\subsection*{A mobility without collisions}

\textbf{Student.} In the Drude picture the mobility is the charge times the time between collisions, divided by the mass. If an electron crosses a transistor channel without colliding, why should the channel have a finite mobility at all?

\textbf{Lecturer.} Because we define the mobility from the current and voltage at the terminals. Take a channel of length $L$ and width $W$ that holds $n$ electrons per unit area, and let $q>0$ be the elementary charge. A uniform sheet with a local mobility $\mu$ has the conductance $qn\mu W/L$. We turn that relation around and use it to define an apparent mobility for any channel, whether or not it obeys a local law:
\begin{equation}
\mu_{\mathrm{app}}=\frac{GL}{qnW},\qquad G=\lim_{V\to0}\frac{I}{V}.
\label{eq:def}
\end{equation}
Here $I$ is the drain current and $V$ the drain-to-source voltage. The apparent mobility is finite whenever $G$ is. We shall calculate $G$ for a channel without scattering and call the resulting apparent mobility $\mu_{\mathrm{bal}}$.

\textbf{Student.} Then everything rests on the model for $G$. What do I have to grant?

\textbf{Lecturer.} Four premises.
\begin{enumerate}
\item The electrons are independent fermions in one two-dimensional subband. Each wave vector $\mathbf{k}$, measured from the centre of its valley, carries two spin states in each of $g_v$ equivalent valleys. The dispersion is isotropic and parabolic, $E=\hbar^2k^2/2m$, with effective mass $m$ and $\hbar=h/2\pi$. Energies are measured from the subband edge in the channel.
\item The subband edge is flat from the source at $x=0$ to the drain at $x=L$, and the gate holds the density at a given uniform value $n$. We take the limit of a wide channel, in which the states form a continuum with $d^2k/(2\pi)^2$ states per unit area for each spin and valley.
\item Nothing scatters in the channel, and its ends do not reflect. A state moving away from a contact has the occupation of that contact, and an electron arriving at a contact is absorbed.
\item The source and drain are reservoirs, each in equilibrium at the same temperature $T$. The voltage $V$ is the one between these reservoirs, with no resistance added in series.
\end{enumerate}
The limit in Eq.~\eqref{eq:def} restricts us to linear response. We shall impose degeneracy later, so that we can see what it contributes.

\subsection*{Occupations and density}

\textbf{Student.} A channel that carries current is out of equilibrium. How can you assign it a Fermi function?

\textbf{Lecturer.} I assign it two. Let the drain be at the higher electric potential for $V>0$. The electrochemical potentials of the electrons in the source and drain are then $\zeta+qV/2$ and $\zeta-qV/2$, where $\zeta$ is their mean. With Boltzmann's constant $k_B$, define
\begin{equation}
f(\varepsilon)=\frac{1}{1+e^{\varepsilon/k_BT}},\qquad
f_{S}=f\!\left(E-\zeta-\frac{qV}{2}\right),\qquad
f_{D}=f\!\left(E-\zeta+\frac{qV}{2}\right).
\label{eq:occ}
\end{equation}
By the third premise, states with $k_x>0$ have the occupation $f_S$ and states with $k_x<0$ have the occupation $f_D$. Reversing $k_x$ leaves the energy unchanged, so both groups can be counted on one half of the $\mathbf{k}$ plane:
\begin{equation}
n=2g_v\int_{k_x>0}\frac{d^2k}{(2\pi)^2}\,\bigl(f_S+f_D\bigr).
\label{eq:nbias}
\end{equation}

\textbf{Student.} If the gate holds $n$ fixed, the subband edge may move relative to the reservoirs when you apply $V$. Doesn't that add a term to the conductance?

\textbf{Lecturer.} Reversing $V$ interchanges $f_S$ and $f_D$, so the right side of Eq.~\eqref{eq:nbias} is even in $V$. It also increases strictly with $\zeta$. The value of $\zeta$ that gives the prescribed $n$ is therefore unique and even in $V$, and it has no term of first order. In linear response we may use its equilibrium value. Setting $V=0$ and doing the angular integral gives
\begin{equation}
n=\frac{g_v}{\pi}\int_0^\infty k\,f(E-\zeta)\,dk .
\label{eq:n0}
\end{equation}

To compare this with the conductance, introduce the thermal weight
\begin{equation}
w(\varepsilon)=-\frac{df}{d\varepsilon}=\frac{1}{4k_BT\cosh^2(\varepsilon/2k_BT)} .
\label{eq:w}
\end{equation}
It is positive and even, and its moments over the whole real axis are
\begin{equation}
\int w\,d\varepsilon=1,\qquad
\int \varepsilon\,w\,d\varepsilon=0,\qquad
\int \varepsilon^2w\,d\varepsilon=\frac{\pi^2}{3}(k_BT)^2 .
\label{eq:moments}
\end{equation}
The first follows because $f$ falls from one to zero, the second from symmetry, and the third is the standard Sommerfeld integral. Thus $w$ is a probability density, and we can define the average
\begin{equation}
\langle\phi\rangle=\int_{-\infty}^{\infty}\phi(E)\,w(E-\zeta)\,dE .
\label{eq:avg}
\end{equation}
Let $k(E)=\sqrt{2mE}/\hbar$ for $E>0$, and set $k(E)=0$ below the subband edge. In Eq.~\eqref{eq:n0} write $k\,dk=d(k^2/2)$ and integrate by parts. The boundary term vanishes at the lower limit because $k=0$, and at the upper limit because $f$ decays exponentially. What remains is
\begin{equation}
n=\frac{g_v}{2\pi}\,\langle k^2\rangle .
\label{eq:n}
\end{equation}

\subsection*{The conductance}

\textbf{Student.} I still expect an infinite current. What limits it, if nothing slows the electrons down?

\textbf{Lecturer.} The supply does. Each state holds at most one electron and moves at a finite velocity, and the currents of opposite states cancel except to the extent that $f_S$ and $f_D$ differ. Count $I$ as positive when conventional current enters the drain, so that it is $q$ times the net flow of electrons from source to drain:
\begin{equation}
I=2g_v\,qW\int_{k_x>0}\frac{d^2k}{(2\pi)^2}\,v_x\,\bigl(f_S-f_D\bigr),
\qquad
v_x=\frac{1}{\hbar}\frac{dE}{dk}\cos\theta .
\label{eq:Ik}
\end{equation}
Here $v_x$ is the group velocity along the channel, and $\theta$ is the angle between $\mathbf{k}$ and the $x$ axis. In polar coordinates $d^2k=k\,dk\,d\theta$. By isotropy the occupations do not depend on $\theta$ within the half plane, so the angular integral is
\begin{equation}
\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2 .
\label{eq:angle}
\end{equation}
In the radial integral, $(dE/dk)\,dk=dE$: the velocity is absorbed by the change of variable. The prefactor becomes $g_vqW/(\pi^2\hbar)$, and with $\hbar=h/2\pi$ we have
\begin{equation}
I=\frac{2q}{h}\,g_v\int_0^\infty\frac{Wk(E)}{\pi}\,\bigl(f_S-f_D\bigr)\,dE .
\label{eq:IE}
\end{equation}

\textbf{Student.} That has the form of the Landauer formula, but is $Wk/\pi$ really the number of modes? A factor of two could be hiding there.

\textbf{Lecturer.} Count them independently. With periodic boundary conditions across the width, the transverse wave numbers are spaced by $2\pi/W$. At energy $E$ a mode propagates if its transverse wave number lies between $-k(E)$ and $k(E)$. In the wide limit there are $2k/(2\pi/W)=Wk/\pi$ such modes for each spin and valley. The spin is the $2$ in $2q/h$, and the valleys are the $g_v$.

Now expand Eq.~\eqref{eq:occ} to first order in $V$, which gives $f_S-f_D=qV\,w(E-\zeta)$. Then Eq.~\eqref{eq:IE} yields
\begin{equation}
G=\frac{2q^2}{h}\,\frac{g_vW}{\pi}\,\langle k\rangle .
\label{eq:G}
\end{equation}
This is finite, and it does not contain $L$. Insert it and Eq.~\eqref{eq:n} into the definition \eqref{eq:def}. The width and the explicit factors of $g_v$ cancel, leaving
\begin{equation}
\mu_{\mathrm{bal}}=\frac{4qL}{h}\,\frac{\langle k\rangle}{\langle k^2\rangle}.
\label{eq:mugen}
\end{equation}
So far we have made no assumption about the temperature.

\subsection*{The degenerate limit}

\textbf{Student.} Both averages contain the mass and the temperature. How do you get rid of them?

\textbf{Lecturer.} First define a Fermi wave number and a Fermi energy from the density, at any temperature, by
\begin{equation}
k_F=\sqrt{\frac{2\pi n}{g_v}},\qquad
E_F=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2n}{g_vm}.
\label{eq:kF}
\end{equation}
Equation~\eqref{eq:n} then says $\langle k^2\rangle=k_F^2$. As $T\to0$, the weight $w$ keeps unit area while its variance goes to zero, by Eq.~\eqref{eq:moments}. The averages become values at $E=\zeta$. Hence $k(\zeta)=k_F$, which means $\zeta=E_F$, and $\langle k\rangle\to k_F$. The conductance per unit width tends to
\begin{equation}
\frac{G_0}{W}=\frac{2q^2}{h}\,\frac{g_vk_F}{\pi}
=\frac{2q^2}{h}\sqrt{\frac{2g_vn}{\pi}},
\label{eq:G0}
\end{equation}
and the ballistic mobility tends to
\begin{equation}
\boxed{\;\mu_0=\frac{4qL}{h\,k_F}=\frac{4qL}{h}\sqrt{\frac{g_v}{2\pi n}}\;}
\label{eq:result}
\end{equation}
This is the degenerate ballistic limit. It contains the length, the density and the valley degeneracy, and neither $m$ nor $T$.

\textbf{Student.} I don't trust the loss of the mass. At the same density, heavier electrons are slower, so they should carry less current.

\textbf{Lecturer.} They are slower, but more of them fit into the energy window opened by the voltage. The density of states per unit area is $D=n/E_F=g_vm/(\pi\hbar^2)$, and the Fermi velocity is $v_F=\hbar k_F/m$. Half of the states move toward the drain, so the window $qV$ holds $DqV/2$ uncompensated electrons per unit area. By Eq.~\eqref{eq:angle}, their mean velocity along $x$ is $2v_F/\pi$. Multiplying charge, density and velocity gives
\begin{equation}
\frac{G_0}{W}=q^2\,\frac{D}{2}\,\frac{2v_F}{\pi}=\frac{q^2g_vk_F}{\pi^2\hbar},
\label{eq:Dv}
\end{equation}
which is Eq.~\eqref{eq:G0} again. The factor $m$ in $D$ cancels the factor $1/m$ in $v_F$. If you insist on the Drude form $\mu_0=q\tau/m$, the time you must use is $\tau=2L/(\pi v_F)$. It is set by the flight across the channel and is itself proportional to $m$.

\textbf{Student.} Your mobility also falls when I add electrons, and it grows when I lengthen the channel. How can a longer channel be a better conductor?

\textbf{Lecturer.} It has the same conductance. The factor $L$ comes from the definition \eqref{eq:def}, which treats $V/L$ as a driving field. In our model the subband edge is flat, so there is no such field inside. To first order the density in the channel is that of an equilibrium gas at $\zeta$, which lies $qV/2$ below the source level and $qV/2$ above the drain level. In that sense half of the voltage drops at each end. The mean electron velocity $I/(qnW)$ is independent of $L$, and dividing it by $V/L$ produces a mobility proportional to $L$.

As for the density, the number of modes grows as $k_F$, so $G_0$ rises as $\sqrt{n}$. The definition divides by the number of all electrons, which grows as $k_F^2$. The quotient falls as $1/\sqrt{n}$.

\subsection*{How cold is cold enough}

\textbf{Student.} You have taken $T\to0$, but a device sits at a finite temperature. I would like a bound on the error.

\textbf{Lecturer.} Define the reduced temperature $t$ and the ratio $R$ by
\begin{equation}
t=\frac{k_BT}{E_F},\qquad
R=\frac{\mu_{\mathrm{bal}}}{\mu_0}=\frac{\langle k\rangle}{k_F}=\langle\sqrt{u}\,\rangle,
\qquad u=\frac{k^2}{k_F^2}=\frac{E_+}{E_F},
\label{eq:R}
\end{equation}
where $E_+=\max(E,0)$. The second form of $R$ follows from Eqs.~\eqref{eq:mugen} and \eqref{eq:result}. Fixing the density means $\langle u\rangle=1$. Expanding a square therefore gives $\langle(\sqrt{u}-1)^2\rangle=2-2R$, or
\begin{equation}
1-R=\frac12\bigl\langle(\sqrt{u}-1)^2\bigr\rangle
=\frac12\left\langle\frac{(u-1)^2}{(\sqrt{u}+1)^2}\right\rangle .
\label{eq:square}
\end{equation}
The right side is not negative, so $R\le1$. The denominator is at least one, so $1-R$ is at most half the variance of $u$.

That variance is the smallest mean square deviation of $u$ from any constant, and we may compare with the constant $\zeta_+/E_F$, where $\zeta_+=\max(\zeta,0)$. Replacing negative numbers by zero cannot increase the distance between two numbers, so $|E_+-\zeta_+|\le|E-\zeta|$. With Eq.~\eqref{eq:moments},
\begin{equation}
\bigl\langle(u-1)^2\bigr\rangle\le\frac{\langle(E-\zeta)^2\rangle}{E_F^2}=\frac{\pi^2}{3}\,t^2 .
\label{eq:var}
\end{equation}
Together these give, at every temperature,
\begin{equation}
1-\frac{\pi^2}{6}\,t^2\le\frac{\mu_{\mathrm{bal}}}{\mu_0}\le1 .
\label{eq:bound}
\end{equation}

\textbf{Student.} That bounds the correction. What is its actual size, given that $\zeta$ also moves with temperature?

\textbf{Lecturer.} We can find $\zeta$ in closed form. For the parabolic band $k\,dk=m\,dE/\hbar^2$, so Eq.~\eqref{eq:n0} integrates to $n=Dk_BT\ln(1+e^{\eta})$, with $\eta=\zeta/k_BT$. Since $n=DE_F$,
\begin{equation}
\eta=\ln\bigl(e^{1/t}-1\bigr),\qquad
\zeta=E_F\Bigl[1+t\ln\bigl(1-e^{-1/t}\bigr)\Bigr].
\label{eq:eta}
\end{equation}
With $y=E/k_BT$, the average in Eq.~\eqref{eq:R} becomes
\begin{equation}
R(t)=\sqrt{t}\int_0^\infty\frac{\sqrt{y}\;dy}{4\cosh^2[(y-\eta)/2]} .
\label{eq:Rint}
\end{equation}
Mass and temperature thus enter through the single number $t$, which is proportional to their product at fixed $n$ and $g_v$.

For small $t$ use the Sommerfeld expansion. It applies to a function $\phi$ that is smooth near $\zeta>0$ and grows no faster than a power, and it reads $\langle\phi\rangle=\phi(\zeta)+(\pi^2/6)(k_BT)^2\phi''(\zeta)+O(T^4)$. By Eq.~\eqref{eq:eta}, $\zeta$ differs from $E_F$ by a relative amount of order $te^{-1/t}$, which contributes to no power of $t$. For $\phi=\sqrt{E_+/E_F}$ we have $\phi(E_F)=1$ and $\phi''(E_F)=-1/(4E_F^2)$. Therefore
\begin{equation}
\mu_{\mathrm{bal}}=\mu_0\left[1-\frac{\pi^2}{24}\,t^2+O(t^4)\right].
\label{eq:somm}
\end{equation}
The leading correction is one quarter of the bound, in agreement with the denominator of Eq.~\eqref{eq:square}, which equals four at $u=1$.

\textbf{Student.} So does the mass come back when the gas is not degenerate?

\textbf{Lecturer.} It does. For $t\gg1$, Eq.~\eqref{eq:eta} gives $e^\eta\simeq1/t$, and the weight in Eq.~\eqref{eq:Rint} becomes $e^{\eta-y}$. The integral of $\sqrt{y}\,e^{-y}$ is $\sqrt{\pi}/2$, so
\begin{equation}
R\simeq\frac12\sqrt{\frac{\pi}{t}},\qquad
\mu_{\mathrm{bal}}\simeq\frac{qL}{\sqrt{2\pi mk_BT}} .
\label{eq:nondeg}
\end{equation}
In that limit the density drops out, while the mass and temperature remain. Ballistic motion alone therefore does not remove them; their absence from Eq.~\eqref{eq:result} comes from taking the degenerate limit.

Evaluating Eq.~\eqref{eq:Rint} numerically shows how one limit passes into the other. The figure plots $R$ against $t$ at fixed density, together with the smaller of the degenerate value $R=1$ and the nondegenerate form \eqref{eq:nondeg}, which meet at $t=\pi/4$. The full result lies below both: it is nearly flat for $t\ll1$, where mass and temperature hardly matter, and approaches the $1/\sqrt{t}$ decline for $t\gg1$.

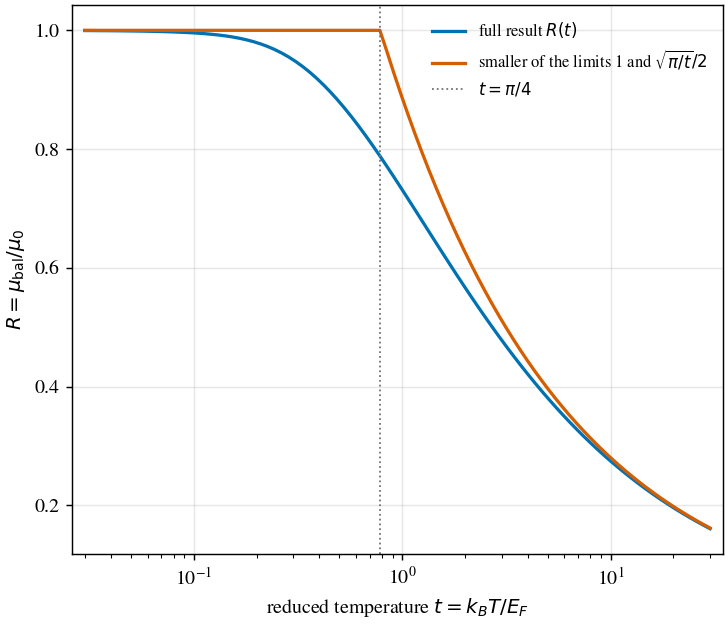

\textbf{Student.} One more objection. You expanded the Fermi functions in $qV/k_BT$. As $T\to0$, doesn't the range of linear response shrink to nothing?

\textbf{Lecturer.} We can test that by setting $T=0$ first and keeping $V$ finite. While both reservoir levels lie above the subband edge, Eq.~\eqref{eq:nbias} gives $n=(D/2)(\zeta+qV/2)+(D/2)(\zeta-qV/2)=D\zeta$, so $\zeta=E_F$. Put $b=qV/2E_F$, with $0<b<1$. The integral in Eq.~\eqref{eq:IE} runs from $E_F(1-b)$ to $E_F(1+b)$, with $k=k_F\sqrt{E/E_F}$, and yields
\begin{equation}
\frac{I}{G_0V}=\frac{(1+b)^{3/2}-(1-b)^{3/2}}{3b}=1-\frac{b^2}{24}+O(b^4).
\label{eq:bias}
\end{equation}
The two orders of limits give the same $G_0$, and at zero temperature the scale for nonlinearity is $E_F$. Equation~\eqref{eq:result} therefore holds for a wide, uniform channel with one isotropic subband, no scattering and reflectionless reservoirs, when $k_BT\ll E_F$ and $q|V|\ll E_F$.

\subsection*{A numerical illustration}

\textbf{Student.} What does this give for a fully depleted silicon-on-insulator (FDSOI) channel with $L=60\,\mathrm{nm}$ and $n=3 \times 10^{12}\,\mathrm{cm^{-2}}$ at $T=10\,\mathrm{K}$?

\textbf{Lecturer.} We represent it by a model channel that obeys our four premises, with an assumed valley degeneracy $g_v=2$ and an assumed effective mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass. The numbers that follow belong to this model. Equation~\eqref{eq:kF} gives $k_F=0.307\,\mathrm{nm^{-1}}$, and Eq.~\eqref{eq:G0} gives a conductance per unit width of $15.1\,\mathrm{S/mm}$. From Eq.~\eqref{eq:result},
\begin{equation}
\mu_0=1890.3\ \mathrm{cm^2/(V\,s)} .
\label{eq:number}
\end{equation}

\textbf{Student.} You have not used the mass or the temperature yet.

\textbf{Lecturer.} They are needed to check the degeneracy. The Fermi energy is $E_F=18.0\,\mathrm{meV}$, against $k_BT=0.862\,\mathrm{meV}$, so $t=0.0480$. The bound \eqref{eq:bound} guarantees that $\mu_{\mathrm{bal}}$ lies below $\mu_0$ by no more than $0.379\,\%$. The leading term of Eq.~\eqref{eq:somm} predicts a reduction of $0.0947\,\%$. Numerical evaluation of Eq.~\eqref{eq:Rint} gives a reduction of $0.0957\,\%$, so that
\begin{equation}
\mu_{\mathrm{bal}}=1888.5\ \mathrm{cm^2/(V\,s)} .
\label{eq:numberT}
\end{equation}

\textbf{Student.} And if your assumed mass is too small by a factor of two?

\textbf{Lecturer.} Doubling the mass leaves $\mu_0$ unchanged and doubles $t$, as doubling the temperature would. Equation~\eqref{eq:Rint} then gives $\mu_{\mathrm{bal}}=1882.8\,\mathrm{cm^2/(V\,s)}$. Doubling either the mass or the temperature lowers the ballistic mobility of this model channel by $0.30\,\%$.